# Thermal bound on $g_m/I_D$: one-node model of a hot 4H-SiC MOSFET

## Claim and premises

Write $\phi_t=k_BT/q$. For an n-channel device with $V_D>0$,

$$\frac{g_m}{I_D}\le\frac{1}{\phi_t},\qquad g_m=\left.\frac{\partial I_D}{\partial V_G}\right|_{V_D}.$$

Premises:

- Source and body are grounded. The electron quasi-Fermi potential $V$ runs from $0$ at the source to $V_D$ at the drain.
- Electrons obey Boltzmann statistics. With $Q>0$ the magnitude of the electron charge per area, the Pao–Sah current is
$$I_D=\beta\int_0^{V_D}Q(V_G,V)\,dV .$$
- $\beta$ = mobility × width / length, independent of bias.
- The gate stack is a positive capacitance $C_G$ per area, with fixed charge. Gate voltages are measured from flat band.

## Smallest model

One electrostatic node of potential $\psi$ at each channel position. It couples to the gate through $C_G$ and to the body through $C_B\ge0$:

$$C_G(V_G-\psi)=C_B\psi+Q,\qquad Q=qN\,e^{(\psi-V-V_B)/\phi_t}.$$

$N$ is an effective sheet density of states. At $\psi=0$ the source Fermi level is set at midgap, so $V_B=E_g/2q$.

Define
$$n=1+\frac{C_B}{C_G},\qquad w=\frac{Q}{nC_G\phi_t}.$$

Charge balance gives $\psi=V_G/n-\phi_t w$. Insert this into the Boltzmann factor:

$$w\,e^{w}=\frac{qN}{nC_G\phi_t}\,e^{(V_G/n-V-V_B)/\phi_t}.$$

Hence $w=W_0(\text{right-hand side})$, with $W_0$ the principal Lambert function.

**Current.** At fixed $V_G$, the logarithm of this equation gives $dV=-\phi_t(1+w)\,dw/w$. With $w_s$ at $V=0$ and $w_d$ at $V=V_D$,

$$I_D=\beta nC_G\phi_t^2\left[(w_s-w_d)+\tfrac12(w_s^2-w_d^2)\right].$$

**Transconductance.** $Q$ depends on the voltages through $V_G/n-V$ alone, so $\partial Q/\partial V_G=-(1/n)\,\partial Q/\partial V$ and

$$g_m=\beta C_G\phi_t\,(w_s-w_d).$$

**Ratio.** The factor $w_s-w_d$ cancels:

$$\boxed{\frac{g_m}{I_D}=\frac{1}{\phi_t}\cdot\frac1n\cdot\frac{1}{1+(w_s+w_d)/2}}$$

- $n\ge1$ and $w_s,w_d>0$: the ratio lies strictly below $1/\phi_t$ at every $V_G$ and every $V_D>0$.
- $w$ rises with $V_G$ and falls with $V$: the ratio falls with $V_G$ and rises with $V_D$.
- $C_B=0$ and $w_s\to0$: the ratio tends to $1/\phi_t$. No smaller bound holds for all such devices.

## Numbers

- $T=$ 500 K; $E_g=$ 3.26 eV for 4H-SiC (compiled value, Deguchi 2016; its temperature is not stated, and the model uses it unchanged at 500 K).
- Assumed: $C_G=$ 7 × 10⁻⁸ F/cm², $C_B=$ 1.4 × 10⁻⁸ F/cm², $N=$ 10¹³ cm⁻².
- Then $\phi_t=$ 43.1 mV, $n=$ 1.20, and the bound is $1/\phi_t=$ 23.2 V⁻¹.

| $V_G$ (V) | $w_s$ | $g_m/I_D$ (V⁻¹), $V_D=$ 0.05 V | $g_m/I_D$ (V⁻¹), $V_D=$ 1 V |
|---|---|---|---|
| 1.2 | 1.98 × 10⁻⁴ | 19.3 | 19.3 |
| 1.7 | 1.07 | 10.6 | 12.6 |
| 3 | 23.1 | 0.820 | 1.41 |

These ratios belong to the model, since $C_G$, $C_B$ and $N$ are assumed. The bound needs $T$ alone.

Every curve stays below $1/\phi_t$ and falls as $V_G$ rises; at low $V_G$ the two with body coupling share a plateau at $1/(n\phi_t)$, while the one with $C_B=0$ approaches the bound itself. Plotted is the boxed ratio against $V_G$ at $T=$ 500 K, with $C_G$ and $N$ as above, for $V_D=$ 0.05 V and 1 V at $C_B=$ 1.4 × 10⁻⁸ F/cm², and for $V_D=$ 1 V at $C_B=0$.

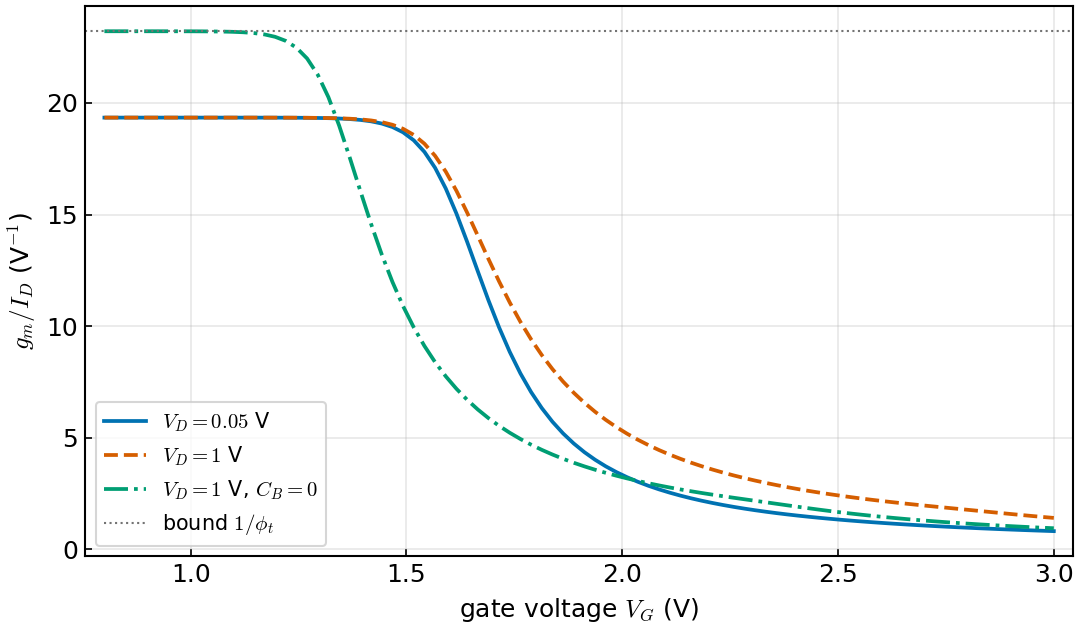

## General statement

Replace the node by a film $0\le x\le t$ with fixed dopants, permittivity $\varepsilon$, and electron and hole densities $n_e\propto e^{(\psi-V)/\phi_t}$, $p\propto e^{-\psi/\phi_t}$. Now $Q=q\int_0^t n_e\,dx$. At $x=t$, either $\psi$ is fixed or $\psi'=0$.

Let $u(x)=\partial\psi/\partial V_G$ at fixed $V$. Differentiate Poisson's equation and the gate boundary condition:

$$u''=\kappa u,\quad \kappa=\frac{q(n_e+p)}{\varepsilon\phi_t}\ge0,\qquad -\varepsilon u'(0)=C_G[1-u(0)].$$

Multiply by $u$ and integrate by parts from $x$ to $t$, where $uu'=0$ at $t$:

$$-u(x)u'(x)=\int_x^t(u'^2+\kappa u^2)\,dx'\ge0.$$

1. At $x=0$ this reads $C_G\,u(0)[1-u(0)]/\varepsilon\ge0$, so $0\le u(0)\le1$.
2. $(u^2)'\le0$, so $|u(x)|\le u(0)\le1$.
3. Therefore
$$\frac{\partial Q}{\partial V_G}=\frac{q}{\phi_t}\int_0^t n_e\,u\,dx\le\frac{Q}{\phi_t}.$$
4. Integrate over $V$ and multiply by $\beta$: $g_m\le I_D/\phi_t$.

## Comparison

| Step | Film | One node |
|---|---|---|
| Potential response | $u\le1$ | $u=\dfrac{1}{n(1+w)}$ |
| Charge response | $\partial\ln Q/\partial V_G\le1/\phi_t$ | $\partial\ln Q/\partial V_G=u/\phi_t$ |
| Current | $g_m/I_D\le1/\phi_t$ | boxed formula |

In both cases $g_m/I_D$ is the $Q$-weighted mean of $\partial\ln Q/\partial V_G$ over $V$ from $0$ to $V_D$.

**Role of passivity.** Let $C_B<0$ with $C_G+C_B>0$. The node algebra is unchanged, but $0<n<1$, and for $w_s\to0$ the ratio tends to $1/(n\phi_t)>1/\phi_t$. The premise $C_B\ge0$ is needed.

**Gate swing.** Since $g_m/I_D=\partial\ln I_D/\partial V_G$, integrating the bound shows that a tenfold rise of $I_D$ at fixed $V_D$ needs

$$\Delta V_G\ge\phi_t\ln10,$$

which is 99.2 mV at 500 K.